Dear colleague,

The Schrödinger equation for the single electron of $\mathrm{Li}_2^{5+}$ reduces to two ordinary differential equations, and I will derive them for you in two independent ways. The first transforms the Laplacian to coordinates fitted to the nuclei. The second builds a conserved operator in Cartesian coordinates and extracts the equations from it. I keep the two charges general, then list what each route assumes, and finally set both charges equal to 3.

## Conventions and the result

I use atomic units, with lengths in Bohr radii $a_0$ and energies in hartrees $E_h$. Point nuclei of charges $Z_1,Z_2>0$ are fixed on the $z$ axis at $z=-c$ and $z=+c$, a distance $R=2c>0$ apart. The vectors from them to the electron are $\mathbf r_1=\mathbf r+c\,\mathbf e_z$ and $\mathbf r_2=\mathbf r-c\,\mathbf e_z$, with lengths $r_1,r_2$ and axial components $z_1=z+c$, $z_2=z-c$. The nonrelativistic Hamiltonian is

$$H=-\tfrac12\nabla^2+V,\qquad V=-\frac{Z_1}{r_1}-\frac{Z_2}{r_2}.\tag{1}$$

Its eigenvalue $E$ is the electronic energy, without the nuclear repulsion $Z_1Z_2/R$. A bound state has $E<0$ and a wave function that is bounded, smooth away from the nuclei, and decays exponentially together with its derivatives.

Let $\rho,\phi,z$ be cylindrical coordinates. The prolate spheroidal coordinates are $\phi$ and

$$\xi=\frac{r_1+r_2}{R}\ge1,\qquad \eta=\frac{r_1-r_2}{R}\in[-1,1],$$

so that $r_1=c(\xi+\eta)$ and $r_2=c(\xi-\eta)$. From $r_1^2-r_2^2=4cz$ and $r_1^2+r_2^2=2(\rho^2+z^2+c^2)$ you get

$$z=c\,\xi\eta,\qquad \rho^2=c^2(\xi^2-1)(1-\eta^2).\tag{2}$$

If $s$ stands for either $\xi$ or $\eta$, with the other held fixed, differentiation gives

$$\frac{\partial\rho}{\partial s}=\frac{s\rho}{s^2-1},\qquad \frac{\partial z}{\partial s}=\frac zs,\tag{3}$$

where $z/s$ means $c\eta$ or $c\xi$ respectively. Define

$$p^2=-\tfrac12ER^2\quad(p>0),\qquad a=(Z_1+Z_2)R,\qquad b=(Z_2-Z_1)R.$$

The result is that the bound states have a basis of products $\psi=X(\xi)Y(\eta)e^{im\phi}$, with integer $m$, whose factors obey

$$\left[(\xi^2-1)X'\right]'+\left[-\lambda-p^2(\xi^2-1)+a\xi-\frac{m^2}{\xi^2-1}\right]X=0,\tag{4}$$

$$\left[(1-\eta^2)Y'\right]'+\left[\lambda-p^2(1-\eta^2)+b\eta-\frac{m^2}{1-\eta^2}\right]Y=0.\tag{5}$$

The separation constant $\lambda$ tends to $l(l+1)$ as $R\to0$, with integer $l\ge|m|$.

The end points $\xi=1$ and $\eta=\pm1$ make up the $z$ axis. If $u$ measures the distance of $\xi$ or $\eta$ from its end point, the most singular part of either equation is the operator $2\,\partial_u u\,\partial_u-m^2/(2u)$. The Frobenius exponents are therefore $\pm|m|/2$, with a logarithmic second solution when $m=0$. Hence *the solutions bounded at a given end point form a one-dimensional space*. We require $Y$ to be bounded at both ends, and $X$ to be bounded at $\xi=1$ and to decay at infinity. The product then contains the factor $\rho^{|m|}e^{im\phi}=(x\pm iy)^{|m|}$ and is smooth across the axis away from the nuclei.

## First route: transform the Laplacian

### The metric

By (3), the tangent vectors to the $\xi$ and $\eta$ lines have the $(\rho,z)$ components

$$\left(\frac{\xi\rho}{\xi^2-1},\ c\eta\right),\qquad\left(-\frac{\eta\rho}{1-\eta^2},\ c\xi\right).$$

With (2), their scalar product is $-c^2\xi\eta+c^2\xi\eta=0$. Both lie in the meridian plane, perpendicular to the $\phi$ direction, so the coordinates are orthogonal. The squared lengths of the three tangent vectors are

$$h_\xi^2=c^2\frac{\xi^2-\eta^2}{\xi^2-1},\qquad h_\eta^2=c^2\frac{\xi^2-\eta^2}{1-\eta^2},\qquad h_\phi^2=\rho^2,$$

and the Jacobian is $J=h_\xi h_\eta h_\phi=c^3(\xi^2-\eta^2)$.

In orthogonal coordinates $\nabla^2=J^{-1}\sum_q\partial_q\,(J/h_q^2)\,\partial_q$. Here $J/h_\xi^2=c(\xi^2-1)$ and $J/h_\eta^2=c(1-\eta^2)$. For the azimuthal term, use the identity

$$\xi^2-\eta^2=(\xi^2-1)+(1-\eta^2),\tag{6}$$

which splits $J/h_\phi^2$ into two fractions. The Laplacian becomes

$$c^2(\xi^2-\eta^2)\nabla^2=\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta+\left[\frac1{\xi^2-1}+\frac1{1-\eta^2}\right]\partial_\phi^2.\tag{7}$$

### The separation

Multiply $(H-E)\psi=0$ by $-2c^2(\xi^2-\eta^2)$. The kinetic term turns into (7). Since $r_1r_2=c^2(\xi^2-\eta^2)$, the same factor clears both Coulomb denominators:

$$-2c^2(\xi^2-\eta^2)V=2c\left[Z_1(\xi-\eta)+Z_2(\xi+\eta)\right]=a\xi+b\eta.$$

Because $2c^2E=-p^2$, identity (6) splits the energy term into $-p^2(\xi^2-1)-p^2(1-\eta^2)$.

No coefficient depends on $\phi$, so each Fourier component $f(\xi,\eta)e^{im\phi}$ of $\psi$ solves the equation by itself, and single-valuedness makes $m$ an integer. What remains is

$$(A_\xi+A_\eta)f=0,\tag{8}$$

with

$$A_\xi=\partial_\xi(\xi^2-1)\partial_\xi-p^2(\xi^2-1)+a\xi-\frac{m^2}{\xi^2-1},$$

$$A_\eta=\partial_\eta(1-\eta^2)\partial_\eta-p^2(1-\eta^2)+b\eta-\frac{m^2}{1-\eta^2}.$$

For $f=XY$, equation (8) reads $A_\xi X/X=-A_\eta Y/Y$. The left side is independent of $\eta$ and the right side of $\xi$, so both equal a constant $\lambda$. The equations $A_\xi X=\lambda X$ and $A_\eta Y=-\lambda Y$ are (4) and (5).

### No state is missed

At fixed $p$, $b$ and $m$, the operator $-A_\eta$ is the associated Legendre operator plus the bounded function $p^2(1-\eta^2)-b\eta$. By Sturm–Liouville theory it has simple eigenvalues $\lambda_l$ and a complete orthonormal set of real eigenfunctions $Y_l$. I label them in ascending order by $l=|m|,|m|+1,\dots$

Take any bound solution $f$ of (8) and expand it at each $\xi>1$:

$$f=\sum_lX_l(\xi)Y_l(\eta),\qquad X_l=\int_{-1}^1Y_l\,f\,d\eta.$$

Multiply (8) by $Y_l$ and integrate over $\eta$. Two integrations by parts move $A_\eta$ onto $Y_l$, since the boundary term $(1-\eta^2)(Y_l\,\partial_\eta f-fY_l')$ vanishes at both ends. This leaves $A_\xi X_l=\lambda_lX_l$. Each $X_l$ inherits boundedness and decay from $f$, so each nonzero term of the expansion is itself a bound state of product form with the same energy.

### The limit of small separation

With $Z=Z_1+Z_2$, write $H$ as a weighted mean of two hydrogen-like Hamiltonians:

$$H=\frac{Z_1}{Z}\left(-\tfrac12\nabla^2-\frac Z{r_1}\right)+\frac{Z_2}{Z}\left(-\tfrac12\nabla^2-\frac Z{r_2}\right).$$

Each is bounded below by $-Z^2/2$. Hence $E\ge-Z^2/2$, which is $p^2\le a^2/4$.

The associated Legendre operator has the eigenvalues $l(l+1)$, and the function added to it in $-A_\eta$ lies between $-|b|$ and $p^2+|b|$. The min–max theorem then gives

$$-|b|\le\lambda_l-l(l+1)\le|b|+p^2\le|b|+\tfrac14a^2.\tag{9}$$

Both $a$ and $b$ are proportional to $R$, so $\lambda_l\to l(l+1)$ as $R\to0$.

## Second route: construct a conserved operator

### The operator

Now set the metric and (7) aside. For one centre, the square of the angular momentum $\mathbf L=-i\,\mathbf r\times\nabla$ commutes with the Hamiltonian. For two centres I start from the angular momenta about the two nuclei, $\mathbf L_j=-i\,\mathbf r_j\times\nabla$, and form their symmetrised product. The terms linear in $c$ cancel, leaving

$$K=\tfrac12(\mathbf L_1\cdot\mathbf L_2+\mathbf L_2\cdot\mathbf L_1)=L^2+c^2(\partial_x^2+\partial_y^2).\tag{10}$$

Both terms commute with $\nabla^2$ and with $L_z$. Let $I$ be the unit matrix. Since $L^2=-\nabla\cdot(r^2I-\mathbf r\mathbf r^{T})\nabla$, we have $K=-\nabla\cdot G\nabla$ with the real symmetric matrix

$$G=(r^2-c^2)I-\mathbf r\mathbf r^{T}+c^2\mathbf e_z\mathbf e_z^{T}=(\mathbf r_1\cdot\mathbf r_2)I-\tfrac12\left(\mathbf r_1\mathbf r_2^{T}+\mathbf r_2\mathbf r_1^{T}\right).\tag{11}$$

I look for a function $W(\mathbf r)$ such that $\Lambda=K+W$ commutes with $H$. Two commutators contribute, and the product rule gives them as

$$[-\tfrac12\nabla^2,W]\psi=-\nabla W\cdot\nabla\psi-\tfrac12(\nabla^2W)\psi,$$

$$[V,K]\psi=2(G\nabla V)\cdot\nabla\psi+\left(\nabla\cdot G\nabla V\right)\psi.$$

Their sum is $-\mathbf F\cdot\nabla\psi-\tfrac12(\nabla\cdot\mathbf F)\psi$, where $\mathbf F=\nabla W-2G\nabla V$. It vanishes for every $\psi$ if

$$\nabla W=2G\nabla V.\tag{12}$$

Here $\nabla V=Z_1\mathbf r_1/r_1^3+Z_2\mathbf r_2/r_2^3$. The second form of (11), with $\mathbf r_2=\mathbf r_1-R\,\mathbf e_z$, gives

$$2G\,\mathbf r_1=(\mathbf r_1\cdot\mathbf r_2)\,\mathbf r_1-r_1^2\,\mathbf r_2=R\left(r_1^2\,\mathbf e_z-z_1\mathbf r_1\right).$$

Division by $r_1^3$ turns the right side into $R\,\nabla(z_1/r_1)$. Exchanging the nuclei reverses the sign of $R$, so $2G\,\mathbf r_2/r_2^3=-R\,\nabla(z_2/r_2)$. Condition (12) can thus be met. Setting the additive constant in $W$ to zero, which fixes the origin of $\lambda$, we obtain

$$\Lambda=L^2+c^2(\partial_x^2+\partial_y^2)+W,\qquad W=R\left(Z_1\frac{z_1}{r_1}-Z_2\frac{z_2}{r_2}\right).\tag{13}$$

Since $W$ is axially symmetric, $H$, $\Lambda$ and $L_z$ commute with one another.

### Common eigenfunctions

The commutator was evaluated away from the nuclei. Near nucleus $j$ I assume that a bound state has bounded first derivatives and second derivatives of order at most $1/r_j$. By (11), $G$ vanishes linearly there, and $W$ is bounded, so $\Lambda\psi$ is bounded. A bounded function produces no point source under $\nabla^2$, and therefore $\Lambda\psi$ lies in the same eigenspace of $H$ as $\psi$. Integration by parts shows that $\Lambda$ is Hermitian on that space.

By Weyl's theorem the essential spectrum of (1) begins at zero, so an eigenspace with $E<0$ has finite dimension. The commuting Hermitian operators $\Lambda$ and $L_z$ can be diagonalised together in it. The bound states thus have a basis with

$$H\psi=E\psi,\qquad\Lambda\psi=\lambda\psi,\qquad L_z\psi=m\psi.$$

### The coordinates emerge

In cylindrical components, (11) gives $G_{\rho\rho}=z^2-c^2$, $G_{\rho z}=-\rho z$, $G_{zz}=\rho^2$ and $G_{\phi\phi}=\rho^2+z^2-c^2$. Taking the divergence yields

$$K=(c^2-z^2)\left(\partial_\rho^2+\frac1\rho\partial_\rho\right)+2\rho z\,\partial_\rho\partial_z-\rho^2\partial_z^2+\rho\,\partial_\rho+2z\,\partial_z-\frac{\rho^2+z^2-c^2}{\rho^2}\,\partial_\phi^2.$$

To get an ordinary differential equation, I combine the eigenvalue equations into $(\Lambda-2tH)\psi=(\lambda-2tE)\psi$. Here $t$ is a function of position that multiplies from the left. I write it as $t=c^2(s^2-1)$, with $s$ still to be found. The derivative part of $\Lambda-2tH$ is

$$K+t\nabla^2=(c^2s^2-z^2)\left(\partial_\rho^2+\frac1\rho\partial_\rho\right)+2\rho z\,\partial_\rho\partial_z+(t-\rho^2)\partial_z^2+\rho\,\partial_\rho+2z\,\partial_z+\frac{c^2s^2-z^2-\rho^2}{\rho^2}\,\partial_\phi^2.\tag{14}$$

The second derivatives in the meridian plane act along a single direction when the determinant of their coefficients vanishes:

$$(c^2s^2-z^2)(t-\rho^2)-\rho^2z^2=c^2\left[c^2s^4-(\rho^2+z^2+c^2)s^2+z^2\right]=0.$$

The two roots for $s^2$ have the sum $(\rho^2+z^2+c^2)/c^2$ and the product $z^2/c^2$. By (2) these equal $\xi^2+\eta^2$ and $\xi^2\eta^2$, so we may take $s=\xi$ or $s=\eta$. The operator $\Lambda$ has selected the spheroidal coordinates. For either choice the determinant condition can be rearranged as

$$\frac{s^2\rho^2}{s^2-1}=c^2s^2-z^2,\qquad\frac{(s^2-1)z^2}{s^2}=t-\rho^2.\tag{15}$$

### The equations

Apply the chain rule with (3), noting that $z/s$ does not depend on $s$:

$$\partial_s(s^2-1)\partial_s=\frac{s^2\rho^2}{s^2-1}\partial_\rho^2+2\rho z\,\partial_\rho\partial_z+\frac{(s^2-1)z^2}{s^2}\partial_z^2+\left(\rho+\frac{s^2\rho}{s^2-1}\right)\partial_\rho+2z\,\partial_z.$$

With (15), this reproduces every $\rho$ and $z$ derivative in (14). The coefficient of $\partial_\phi^2$ in (14) is $s^2/(s^2-1)-1=1/(s^2-1)$.

For the part without derivatives, insert $z_1=c(\xi\eta+1)$ and $z_2=c(\xi\eta-1)$ in (13):

$$W-2tV=R\left[Z_1\frac{s^2+\xi\eta}{\xi+\eta}+Z_2\frac{s^2-\xi\eta}{\xi-\eta}\right].$$

This equals $a\xi$ for $s=\xi$ and $-b\eta$ for $s=\eta$. Finally, $-2tE=p^2(s^2-1)$. A common eigenfunction $\psi=f(\xi,\eta)e^{im\phi}$ therefore satisfies both of

$$\left[\partial_\xi(\xi^2-1)\partial_\xi-\frac{m^2}{\xi^2-1}+a\xi\right]f=\left[\lambda+p^2(\xi^2-1)\right]f,\tag{16}$$

$$\left[\partial_\eta(\eta^2-1)\partial_\eta-\frac{m^2}{\eta^2-1}-b\eta\right]f=\left[\lambda+p^2(\eta^2-1)\right]f.\tag{17}$$

Equation (17), multiplied by $-1$, is (5). At each fixed $\xi$, the function $f$ is a solution of it that is bounded at $\eta=1$. Such solutions form a one-dimensional space, and the equation does not contain $\xi$. Hence $f=X(\xi)Y(\eta)$ with one and the same $Y$ for all $\xi$. Substitution in (16) gives (4).

At $R=0$ the operator (13) is $L^2$, with eigenvalues $l(l+1)$. The approach of $\lambda$ to these values is governed by (9), which holds here too, because its proof used (1) and (5) and not the metric.

## What each route assumes

**Both routes** assume the Hamiltonian (1): one nonrelativistic electron, no spin-dependent terms, fixed point nuclei of positive charge and no external field. Both treat bound states with the boundedness and decay stated at the start. Neither expands in $R$ or in the charges, so (4) and (5) hold for every $R>0$.

**The first route** takes the coordinates as given. From the potential it needs axial symmetry and the property that $(\xi^2-\eta^2)V$ is a function of $\xi$ plus a function of $\eta$, that is,

$$\partial_\xi\partial_\eta\left[(\xi^2-\eta^2)V\right]=0.\tag{18}$$

The product form enters as a trial, and Sturm–Liouville completeness shows that the trial loses no state. Here $\lambda$ is a separation constant.

**The second route** takes the form (10) of $K$ as given. From the potential it needs axial symmetry and the property (12), that $G\nabla V$ is a gradient. It also uses the assumed bounds on derivatives near the nuclei, the finite degeneracy of bound levels, and the uniqueness of the bounded Frobenius solution. The coordinates and the product form are then consequences. Here $\lambda$ is the eigenvalue of an observable, (13), whose definition does not contain the energy.

The two conditions on the potential are equivalent. In the meridian plane, the coefficient matrix of the second derivatives in (14) is $tI-G$. For $s=\xi$ these derivatives act along the $\xi$ lines, which are perpendicular to $\nabla\eta$, so $G\nabla\eta=c^2(\xi^2-1)\nabla\eta$. Likewise $G\nabla\xi=c^2(\eta^2-1)\nabla\xi$. For an axially symmetric $V$, condition (12) becomes

$$\partial_\xi W=2c^2(\eta^2-1)\,\partial_\xi V,\qquad\partial_\eta W=2c^2(\xi^2-1)\,\partial_\eta V.$$

A function $W$ exists when the mixed derivatives agree, which requires

$$(\xi^2-\eta^2)\,\partial_\xi\partial_\eta V+2\xi\,\partial_\eta V-2\eta\,\partial_\xi V=0.$$

This is (18) written out. If you apply a uniform axial electric field that adds $\mathcal Ez$ to $V$, the left side of (18) becomes $3c\,\mathcal E(\xi^2-\eta^2)$, and the premise of both routes is lost.

## The equations for $\mathrm{Li}_2^{5+}$

With $Z_1=Z_2=3$ we have $a=6R$ and $b=0$. Charge and distance enter through their product, so this ion at distance $R$ has the same $p$ and $\lambda$ as $\mathrm H_2^+$ at distance $3R$, and nine times its electronic energy. Equation (5) is now unchanged by $\eta\to-\eta$, and because its eigenvalues are simple, each $Y$ is even or odd.

Take $m=0$ and a nodeless $X$, with $l=0$ (the even state $1\sigma_g$) or $l=1$ (the odd state $1\sigma_u$). Choose $p$, find $\lambda$ from (5), and then find $a$ as an eigenvalue of (4). The distance and energy follow as $R=a/6$ and $E=-2p^2/R^2$.

In the basis of normalised Legendre polynomials of degree $k$, equation (5) is the eigenvalue problem of a symmetric matrix with the nonzero elements

$$M_{kk}=k(k+1)+p^2\frac{2k^2+2k-2}{(2k-1)(2k+3)},\qquad M_{k,k+2}=-\frac{p^2(k+1)(k+2)}{(2k+3)\sqrt{(2k+1)(2k+5)}}.$$

The lowest eigenvalue of the even block is $\lambda$ for $l=0$, and that of the odd block is $\lambda$ for $l=1$.

For (4), put $w=2p(\xi-1)$ and expand $X$ in the functions $e^{-w/2}L_n(w)$, where $L_n$ is the Laguerre polynomial of degree $n\ge0$. The Laguerre differential equation and recurrence relations turn (4) into $B\mathbf v=aS\mathbf v$ for the coefficient vector $\mathbf v$, with symmetric tridiagonal matrices

$$B_{nn}=2n^2+2n+1+2p(2n+1)+\lambda,\qquad B_{n,n+1}=-(n+1)^2,$$

$$S_{nn}=1+\frac{2n+1}{2p},\qquad S_{n,n+1}=-\frac{n+1}{2p}.$$

The lowest eigenvalue $a$ belongs to the nodeless $X$. With 10 Legendre functions in each block and 30 Laguerre functions, I obtain these values, with $R$ in $a_0$ and $E$ in $E_h$:

| $p$ | $\lambda$, $1\sigma_g$ | $R$, $1\sigma_g$ | $E$, $1\sigma_g$ | $\lambda$, $1\sigma_u$ | $R$, $1\sigma_u$ | $E$, $1\sigma_u$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.0067 | 0.0335 | -17.802 | 2.0040 | 0.0665 | -4.524 |
| 0.5 | 0.1657 | 0.1803 | -15.378 | 2.0996 | 0.3154 | -5.027 |
| 1 | 0.6514 | 0.4048 | -12.207 | 2.3932 | 0.5854 | -5.836 |
| 2 | 2.4055 | 0.9841 | -8.261 | 3.4948 | 1.1253 | -6.317 |
| 4 | 6.8492 | 2.3429 | -5.830 | 6.9743 | 2.3612 | -5.740 |

Enlarging the bases to 14 and 40 functions changes $\lambda$ and $a$ in the first and last rows by less than one part in $10^5$.

The separation constants of $1\sigma_g$ and $1\sigma_u$ start from $l(l+1)=0$ and $2$ at small $p$ and draw together as $p$ grows, reaching 6.85 and 6.97 at $p=$ 4. The figure shows them as the lowest even and odd eigenvalues of (5) with $m=0$ and $b=0$. Each stays below its upper bound $l(l+1)+p^2$ from (9), which is also drawn.

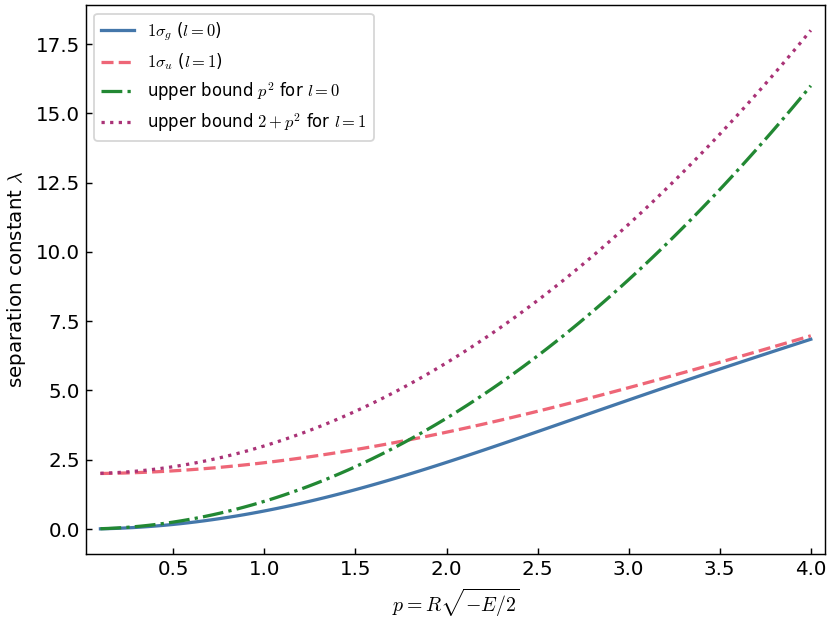

In the first row, each $\lambda$ lies between $l(l+1)$ and $l(l+1)+p^2$, as (9) requires. The two energies there are within 2 per cent of $-18$ and $-9/2$, the two lowest levels of a hydrogen-like ion of charge 6. In your laboratory units, the $1\sigma_g$ entry for $p=$ 1 is an electronic energy of −332.2 eV at a distance of 21.42 pm. Adding the nuclear repulsion $9/R$ gives 272.9 eV, measured from the state in which the electron and both nuclei are at rest and infinitely far apart.